Dear Marta,

The free terrace width of nominally flat Si(001) follows from a balance between step energy and elastic relaxation. Below, a wrong attempt comes first, then its repair.

**Model and conventions.** Straight single-height steps, alternately up and down, separate 2×1 and 1×2 terraces of equal width $l$, so the pattern repeats after $2l$. The surface stress normal to the steps alternates between two values that differ by $F$. The crystal is an isotropic elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. Define

$$C=\frac{F^2(1-\nu)}{2\pi\mu}.$$

The force at each step is spread over a Lorentzian of half-width $a$, the elastic cutoff. The mean step energy per length, $\beta_a$, is all the energy per step that this elastic calculation leaves out, and is taken as independent of $l$. For $l\gg a$ the energy per area is

$$E(l)=\frac{1}{l}\left[\beta_a-C\ln\frac{l}{\pi a}\right],$$

as derived below.

The compiled constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. I use their Voigt averages,

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad K=\frac{C_{11}+2C_{12}}{3},\quad \nu=\frac{3K-2\mu}{6K+2\mu},$$

which give $\mu=$ 68.0 GPa and $\nu=$ 0.218. The other parameters are assumed: $F=$ 1 N/m, $a=$ 0.4 nm and $\beta_a=$ 50 meV/nm. Then $C=$ 11.4 meV/nm. The widths below are therefore the model's.

## Wrong attempt (its answer is wrong)

Choose a broader force profile, with an assumed half-width $b=$ 0.8 nm, and keep the step energy:

$$E_{\text{wrong}}(l)=\frac{1}{l}\left[\beta_a-C\ln\frac{l}{\pi b}\right].$$

Setting the derivative to zero gives

$$l_{\text{wrong}}=\pi b\,e^{1+\beta_a/C}=\text{544 nm}.$$

## The symptom

Take one and the same surface with $l=$ 300 nm. The expression with $a$ gives −0.0418 meV/nm², the one with $b$ gives −0.0154 meV/nm². The difference is $(C/l)\ln(b/a)$. Yet the change of cutoff merely redivided the energy between a step part and an elastic part, so the total had to stay the same. The predicted width also grows in proportion to $b$, a length we chose ourselves.

## The faulty line

It is the expression for $E_{\text{wrong}}$. It combines $\beta_a$, defined with cutoff $a$, with a logarithm that uses cutoff $b$.

## The mended derivation

Let $x$ run across the steps and $z$ into the crystal. A tangential surface load $q\cos kx$, with $k>0$, is balanced by the Airy stress function

$$\phi=\frac{q}{k}\,z\,e^{-kz}\sin kx .$$

At $z=0$ it gives $\sigma_{zz}=\partial_x^2\phi=0$ and $\sigma_{xz}=-\partial_x\partial_z\phi=-q\cos kx$, as the load requires. In plane strain the surface strain is $(1-\nu)\,\partial_z^2\phi/(2\mu)$. Integrating it over $x$ gives the displacement

$$u=\frac{1-\nu}{\mu k}\,q\cos kx .$$

The step forces alternate in sign. With the origin at a positive one and $k_m=\pi m/l$, the load is

$$f(x)=\sum_{m\ \text{odd}>0}\frac{2F}{l}\,e^{-k_m a}\cos k_m x .$$

At equilibrium, the elastic energy plus the potential energy of the load is $-\tfrac12\langle fu\rangle$ per area, where the brackets denote the average over $x$. Hence

$$E_{\text{el}}=-\frac{2C}{l}\sum_{m\ \text{odd}>0}\frac{e^{-2\pi ma/l}}{m}
=-\frac{C}{l}\ln\coth\frac{\pi a}{l}.$$

For $l\gg a$ the hyperbolic cotangent tends to $l/(\pi a)$. Adding $\beta_a/l$ gives the $E(l)$ stated at the start.

Now change the cutoff to $b$, with $l\gg b$ as well. Equal total energy at every such $l$ requires

$$\beta_b=\beta_a-C\ln\frac{b}{a}.$$

Here $\beta_b=$ 42.1 meV/nm. The condition $dE/dl=0$ reads $\ln(l/\pi a)=1+\beta_a/C$, so

$$l_0=\pi a\,e^{1+\beta_a/C}=\pi b\,e^{1+\beta_b/C}.$$

At this width $E''(l_0)=C/l_0^3>0$, so it is a minimum, with $E(l_0)=-C/l_0$.

## The size of the error

The mended terrace width is $l_0=$ 272 nm, and the full stress-domain period is $2l_0=$ 544 nm. Both cutoffs are below one hundredth of $l_0$.

The slip multiplies the width by $b/a=$ 2, an excess of 272 nm per terrace. In the correct energy, terraces of width $l_{\text{wrong}}$ keep a fraction

$$\frac{1+\ln(b/a)}{b/a}=\text{0.847}$$

of the energy gain $C/l_0$. When you change the cutoff, change the step energy with it: the combination $\beta_a+C\ln a$ is what fixes the period.

The faulty line, where $\beta_a$ is kept while the cutoff changes from $a$ to $b$, is illustrated by plotting $E(l)$ and $E_{\text{wrong}}(l)$ against the terrace width, with $a=$ 0.4 nm, $b=$ 0.8 nm, $\beta_a=$ 50 meV/nm and $C=$ 11.4 meV/nm held fixed. The slip raises the whole curve and moves its minimum from $l_0$ to $l_{\text{wrong}}$, where it is also shallower. The correct curve is still well below zero at $l_{\text{wrong}}$, so most of the energy gain survives there.

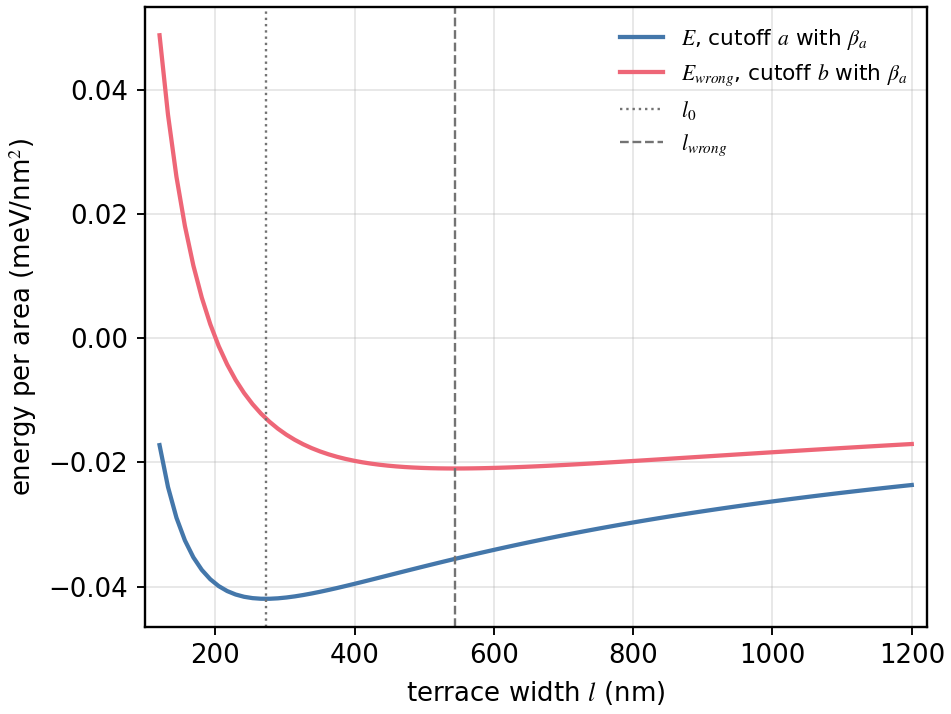

Jonas